When light excites an electron trapped at a missing oxygen atom in magnesium oxide, the six neighbouring magnesium ions suddenly find themselves in the wrong places. Their new resting positions lie a small distance away, and the mismatch sets them vibrating. How far away? The answer is hidden in how often the light creates no quanta of vibration (phonons), or one, or two, and so on.

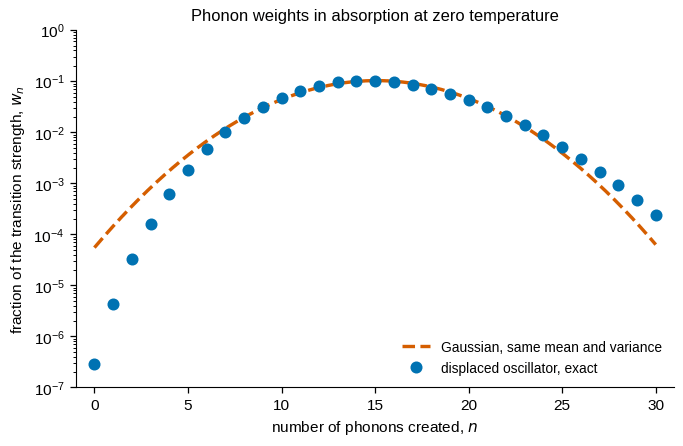

The blue dots are calculated for a simple model at absolute zero: the six ions move in and out together, on springs equally stiff before and after the excitation. One number, call it $S$, then fixes every dot. To get from dot $n-1$ to dot $n$, multiply by $S/n$. The dots therefore climb as long as $n$ is smaller than $S$, and fall afterwards.

So the summit gives a first value of $S$. It is a rough one, because the top is flat: several neighbouring dots have almost the same height, and the eye can easily be off by one.

The faintest dot does much better. Start from it and apply the multiplication rule again and again. The heights are the first one times $1$, $S$, $S^2/2$, $S^3/6$ and so on, a series that adds up to $e^S$. Since all the fractions together must make one, the first dot stands at $e^{-S}$. Read its height at the far left, take the natural logarithm and drop the minus sign. Even if you misread the height by 20%, your $S$ moves by only about 0.2.

Try the same with the left end of the dashed orange curve, a bell curve with the same average and spread as the dots. It starts near $5\times10^{-5}$, which would give an $S$ of about 10, in plain conflict with the position of its own summit. Near the top the two descriptions are almost interchangeable. The hidden number can be recovered from the edge only if the edge has the right shape.

Now turn $S$ into a distance. Even at absolute zero the ions are never quite still. For this shared in-and-out motion the typical quantum jitter is 0.00155 nanometres, given the ions' mass and the assumed vibration energy of 0.060 electronvolts. The model says that

$$
\text{shift} = 2\sqrt{S}\times\text{jitter}.
$$

The square root of the value you read from the first blue dot is a little under 4, so the ions' resting places move by nearly eight jitters, or about 0.012 nanometres. That is indeed the shift, itself a rough estimate, that was put into the calculation.

One thing stays hidden. Because $S$ depends on the square of the shift, ions moving outwards and ions moving inwards by the same amount produce exactly the same dots.